Dear colleague,

Can the settings of a rotary polisher be read back from what the wafer feels? Here is a case to work through. Two tables of sliding-velocity readings are given, and the platen speed, the carrier speed and the distance between their axes are to be found, each with its error.

**The model and the data**

The pad and the wafer are flat, rigid bodies turning steadily about parallel axes, and the wafer turns with its carrier. Counterclockwise rotation, seen from above, is positive. The vector $\mathbf e$, of length $e$, runs from the platen axis to the wafer centre and sets the $x$ direction. The wafer has a diameter of 300 mm and radius $R$. "Sliding velocity" means pad velocity minus wafer velocity.

Five sensors sit on one wafer diameter, at spacing $d=$ 70 mm, with the middle one at the centre. At the moment when this diameter lies along $\mathbf e$, they report the $y$ component $u$ of the sliding velocity. I made these values, and those of the second table, for this exercise by adding errors to model values and rounding.

| Position $x$ | $-2d$ | $-d$ | $0$ | $d$ | $2d$ |
|---|---|---|---|---|---|
| $u$ (m/s) | 1.89 | 1.89 | 1.87 | 1.90 | 1.88 |

The central sensor also reports the direction $\psi$ of the sliding velocity, measured counterclockwise from a mark fixed on the wafer. Its readings are spaced by $\tau=$ 0.1 s, and time is counted from the middle one.

| Time $t$ | $-2\tau$ | $-\tau$ | $0$ | $\tau$ | $2\tau$ |
|---|---|---|---|---|---|
| $\psi$ (degrees) | 130 | 77 | 22 | −33 | −86 |

All reading errors are taken as independent with zero mean. Their assumed standard deviations, rounding included, are $\sigma_u=$ 0.01 m/s and $\sigma_\psi=$ 1 degree. The angles have been unwrapped on the premise that the wafer makes less than half a turn between readings. Without that premise, $\omega_w$ would be open to shifts by multiples of $2\pi/\tau$, which is 600 rpm.

**What the readings determine**

Take a wafer point at $\mathbf r=(x,y)$ from the wafer centre. The pad beneath it moves at $\boldsymbol\omega_p\times(\mathbf e+\mathbf r)$ and the wafer point at $\boldsymbol\omega_w\times\mathbf r$. The difference is

$$\mathbf v=\boldsymbol\omega_p\times\mathbf e+(\boldsymbol\omega_p-\boldsymbol\omega_w)\times\mathbf r=(-\Delta y,\;V+\Delta x),$$

with $V=\omega_p e$ and $\Delta=\omega_p-\omega_w$. If $\Delta=0$, the position drops out: every wafer point has the same sliding velocity at each moment, and its speed is $|\omega_p|e$.

On the line of centres $y=0$, so $u=V+\Delta x$. The first table therefore yields $V$ and $\Delta$, two combinations of three unknowns. The second table supplies the third. At the wafer centre $\mathbf v=(0,V)$ has a fixed direction in the laboratory, while the mark turns at $\omega_w$. Hence

$$\psi=\psi_0-\omega_w t,$$

whether or not the speeds are matched.

**Solving for the parameters**

Number the readings by $k=-2,\dots,2$. Least squares minimises $\sum_k(u_k-V-\Delta kd)^2$. Because $\sum k=0$ and $\sum k^2=10$, the two conditions separate:

$$V=\frac15\sum_k u_k,\qquad \Delta=\frac{1}{10d}\sum_k k\,u_k.$$

The same fit to the angles, with $\psi$ in radians, gives

$$\omega_w=-\frac{1}{10\tau}\sum_k k\,\psi_k.$$

The remaining parameters follow as

$$\omega_p=\omega_w+\Delta,\qquad e=\frac{V}{\omega_w+\Delta}.$$

**How the errors carry through**

The estimates of $V$, $\Delta$ and $\omega_w$ are linear in the readings. Adding the squared coefficients gives

$$\sigma_V=\frac{\sigma_u}{\sqrt5},\qquad \sigma_\Delta=\frac{\sigma_u}{d\sqrt{10}},\qquad \sigma_w=\frac{\sigma_\psi}{\tau\sqrt{10}},$$

with $\sigma_\psi$ in radians. The covariance of $V$ and $\Delta$ is proportional to $\sum k$ and vanishes. The angle errors are independent of both, so

$$\sigma_p^2=\sigma_w^2+\sigma_\Delta^2.$$

For the offset, linearise $e=V/\omega_p$:

$$\delta e=\frac{\delta V}{\omega_p}-\frac{e}{\omega_p}\,\delta\omega_p.$$

Since $\delta V$ and $\delta\omega_p$ are uncorrelated, to first order

$$\left(\frac{\sigma_e}{e}\right)^2=\left(\frac{\sigma_V}{V}\right)^2+\frac{\sigma_w^2+\sigma_\Delta^2}{\omega_p^2},\qquad \operatorname{cov}(e,\omega_p)=-\frac{e}{\omega_p}\,\sigma_p^2.$$

The numbers, with one standard error each, are:

| Quantity | Estimate | Standard error |
|---|---|---|
| $V$ (m/s) | 1.886 | 0.004 |
| $\Delta$ (rpm) | -0.14 | 0.43 |
| $\omega_w$ (rpm) | 90.33 | 0.53 |
| $\omega_p$ (rpm) | 90.20 | 0.68 |
| $e$ (mm) | 199.7 | 1.6 |

The errors of $e$ and $\omega_p$ have a correlation coefficient of -0.95. An estimate of $\omega_p$ that is too high thus tends to come with an offset that is too small, and the two errors must not be treated as independent when the results are used together.

A calibration error behaves differently. If all speed readings carry a common factor $1+g$, both $V$ and $\Delta$ are multiplied by it, and to first order in $g$

$$\frac{\delta e}{e}=g\left(1-\frac{\Delta}{\omega_p}\right)=g\,\frac{\omega_w}{\omega_p}.$$

The number of sensors does not enter. An assumed gain error of 1 percent shifts the offset by 2.0 mm, more than its standard error in the table.

**Are the speeds matched?**

The estimated $\Delta$ is smaller in magnitude than its standard error, so the readings are compatible with equal speeds. They also limit how uneven the sliding speed can be. At radius $r$ and angle $\theta$ from $\mathbf e$,

$$|\mathbf v|^2=V^2+2\Delta r V\cos\theta+\Delta^2r^2.$$

For $|\Delta|R<V$, the extremes over the wafer are $V\pm|\Delta|R$, reached where the rim crosses the line of centres. The signed fractional departure from $V$ is $\eta=\Delta R/V$ at $x=R$ and $-\eta$ at $x=-R$, with

$$\sigma_\eta^2=\left(\frac{R}{V}\right)^2\sigma_\Delta^2+\eta^2\left(\frac{\sigma_V}{V}\right)^2.$$

The data give $\eta=$ -0.11 percent, with a standard error of 0.36 percent. This is the resolution with which they test uniformity.

Is a sliding velocity that stays constant from rim to rim compatible with the fit? The plot shows the five readings of $u$ along the line of centres, the fitted line $V+\Delta x$, and the curves one standard error above and below it, for $\sigma_u=$ 0.01 m/s and $d=$ 70 mm. The level $u=V$, which belongs to $\Delta=0$, stays between the two error curves across the whole wafer, while these curves spread apart towards the rim.

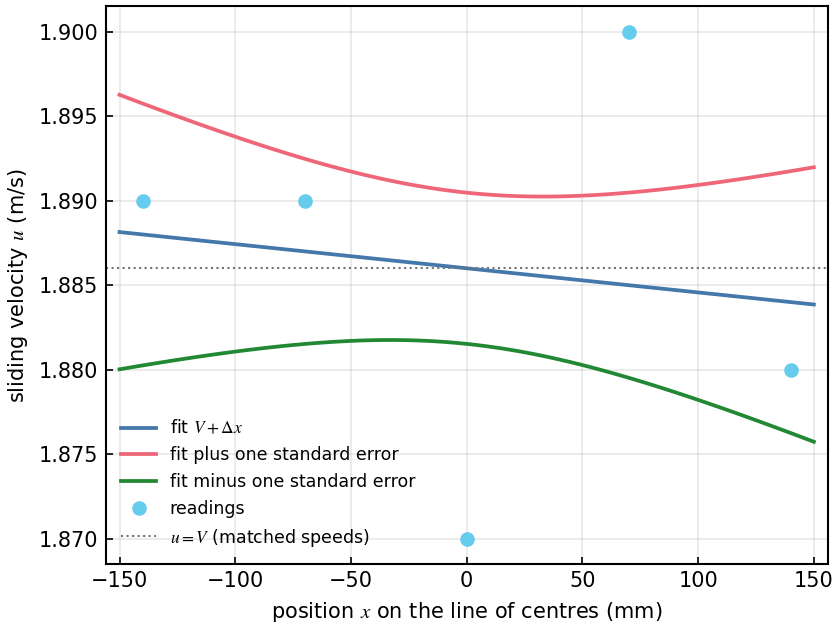

If you now adopt $\Delta=0$ as a premise, $\omega_p=\omega_w$ and the offset becomes $e=V/\omega_w$. The term $\sigma_\Delta^2$ leaves its error formula, and the result is 199.4 mm with a standard error of 1.3 mm. The smaller error is bought by the premise, not by better readings.

The model values behind the tables were 90 rpm for both spindles and an offset of 200 mm. The three independent-speed estimates of $\omega_p$, $\omega_w$ and $e$ each lie within one standard error of them. With those settings, every point of the wafer slides at $\omega_p e=$ 1.885 m/s.

With best wishes,

your theorist